# Time gating of entangled photon pairs

An atomic cascade through angular momenta $J=0\to1\to0$ emits back-to-back photon pairs entangled in polarization. A magnetic field $B$ along the emission axis splits the intermediate level, and the two circular-polarization components of the pair then acquire a relative phase $\Delta\tau$. Here $\tau$ is the delay between the photons and $\Delta$ the angular-frequency splitting of the outer sublevels. Averaging over unused delays blurs this phase and lowers the concurrence $C$, which is 1 for maximal entanglement and 0 for none.

A time gate keeps only pairs with $\tau$ below a chosen length $T$. It narrows the spread of phases at the cost of pairs. The example is calculated for a model atom with an intermediate lifetime of 7.90 ns and $\Delta=0.176$ rad/ns per millitesla, assuming ideal timing.

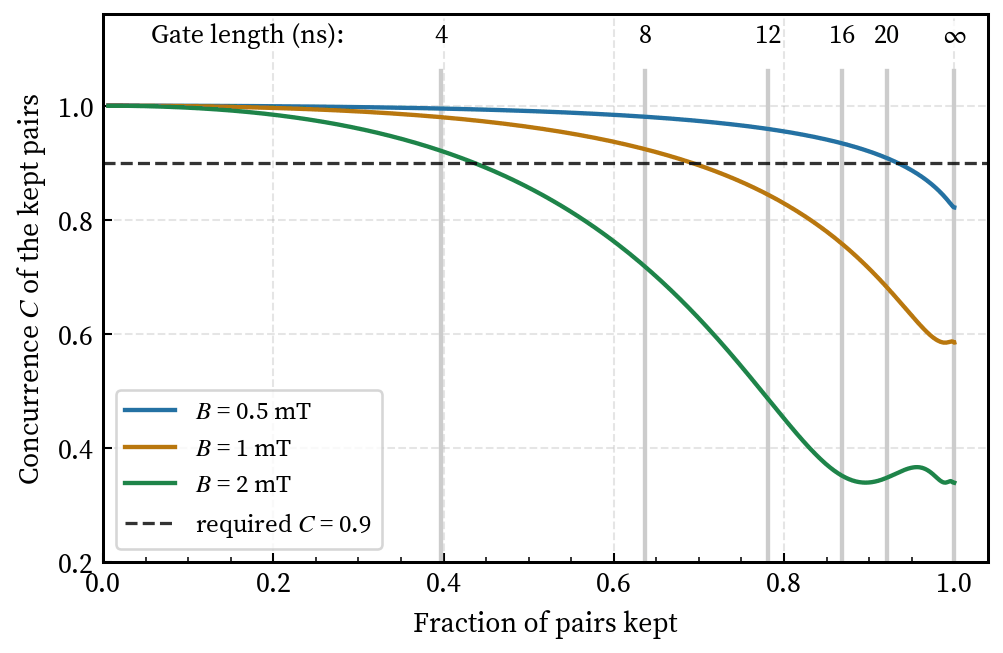

**Choosing the gate.** For a source that must deliver $C\geq0.9$ with as many pairs as possible, the working point is where the curve for the given field meets the dashed line. Its horizontal position is the kept fraction $f$, which fixes the gate:

$$T=7.90\ \text{ns}\times\ln\frac{1}{1-f}.$$

The green curve crosses at $f\approx0.44$, so $T\approx4.6$ ns; a slightly shorter gate allows for reading error. Applied to the orange crossing, the same formula gives a gate about twice as long. The kept fraction grows by a smaller factor, because fewer pairs remain to be collected at later delays.

**A rule for other fields.** If the gate is short compared with the lifetime, the accepted delays are nearly uniform and

$$C\approx\frac{\sin(\Delta T/2)}{\Delta T/2}.$$

This equals 0.90 when $\Delta T=\pi/2$: the phase may spread over a quarter turn. For this atom the rule gives $T\approx8.9$ ns divided by $B$ in millitesla. It becomes too strict in weak fields, where decay already favours short delays. At 0.5 mT it prescribes about 18 ns, yet the blue curve is still above the dashed line at the 20 ns mark.

**Gates to avoid.** A moderate cut does not always improve the pairs. The green curve has a minimum near $f=0.9$, at the same height as its ungated end point. There $\Delta T=2\pi$, and the gate spans one full turn of phase. Such a gate discards about a tenth of the pairs and gains no concurrence. Lengthening it slightly raises both yield and concurrence, up to the small hump on the right, because the added pairs have phases close enough to the average to strengthen it. The hump is still far below the requirement, so at 2 mT the useful choice is a gate on the steep left-hand branch or a weaker field.